# What a slice remembers of the beam

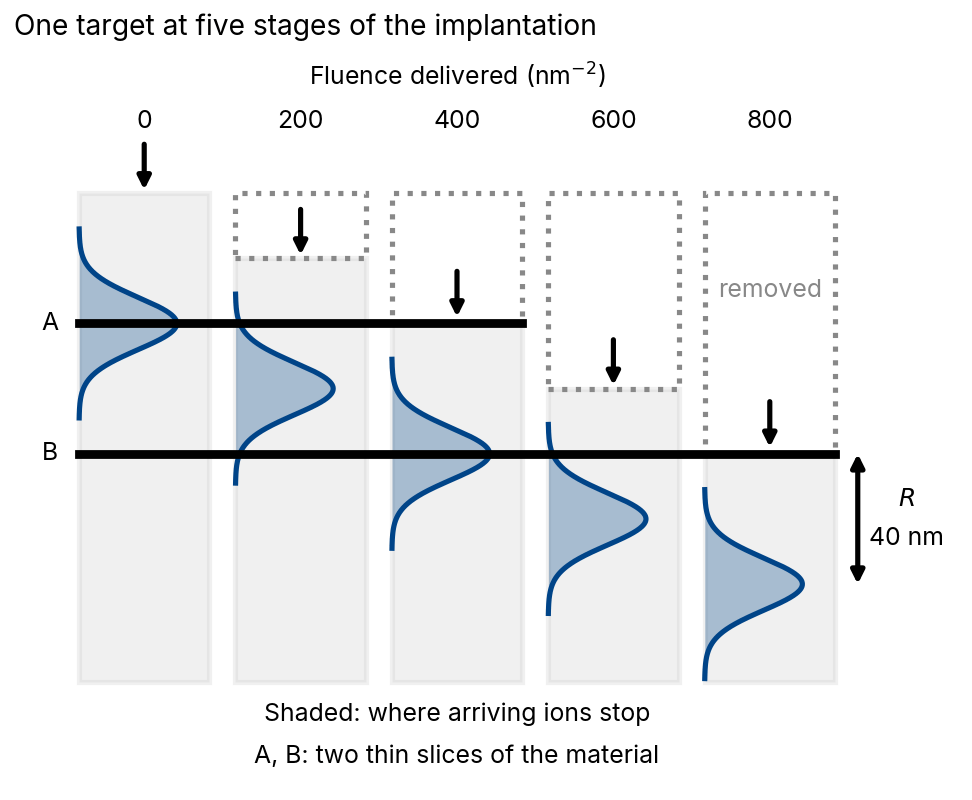

The drawing models dopant ions entering an initially pure target of 50 atoms per nm³ while sputtering wears it away. Stopping depths follow a Gaussian with mean $R$ and standard deviation 8 nm. Added dopant is assumed not to alter the target's density or recession, and nothing diffuses or mixes.

## Reading the passage

**1. How many target atoms does each ion remove?**

Use the arrow marked $R$ as a ruler. Between the first and last columns the surface drops by two arrow lengths, 80 nm, for 800 ions per nm². Each ion therefore removes $80/800 = 0.1$ nm³, which holds $0.1 \times 50 = 5$ atoms.

**2. A is exposed at 400 nm⁻², B at 800 nm⁻². How much dopant does each hold at that moment?**

Follow each line from left to right. A starts at the centre of the bell and leaves through its upper half. B starts below the bell and crosses all of it.

One ion per nm² shifts the bell by 0.1 nm, so a full crossing collects $1/0.1 = 10$ dopant atoms per nm³. B holds 10 nm⁻³ and A holds 5 nm⁻³. More beam cannot raise the surface beyond B's value, because no slice can cross more than the whole bell.

## Where intuition slips

**3. At 400 nm⁻², B lies exactly where most ions are stopping. Is it the richest slice in the target?**

No. B has crossed only the lower half of the bell, so it holds 5 nm⁻³, just like A at the surface.

The richest slice lies midway between them. It began 20 nm below the bell's centre and is now 20 nm above it, having crossed from $+2.5$ to $-2.5$ standard deviations. That span contains 98.8% of a Gaussian, giving about 9.9 nm⁻³. The bell shows where dopant is being added now; the concentration records where the bell has been.

**4. Suppose the bell were half as wide and twice as tall, with the same $R$. Would A or B be richer when exposed?**

Neither. The peak deposits dopant twice as fast, but each slice passes through it in half the fluence. A still crosses half the area and B essentially all of it. What changes is the rise of the surface concentration with fluence: it becomes steeper around 400 nm⁻².

**5. B ends with one dopant atom for every five atoms of the original target density. Can such a dopant still be called dilute?**

Hardly: the added atoms take up space and slow the approach of material to the surface. If all atoms have equal volume, and each ion still removes five atoms in total, dopant included, the long-run balance is one dopant in and one out among five. The limiting surface fraction remains one fifth, provided neither species sputters preferentially. The drawn timing does shift: A would surface at about 407 nm⁻² instead of 400.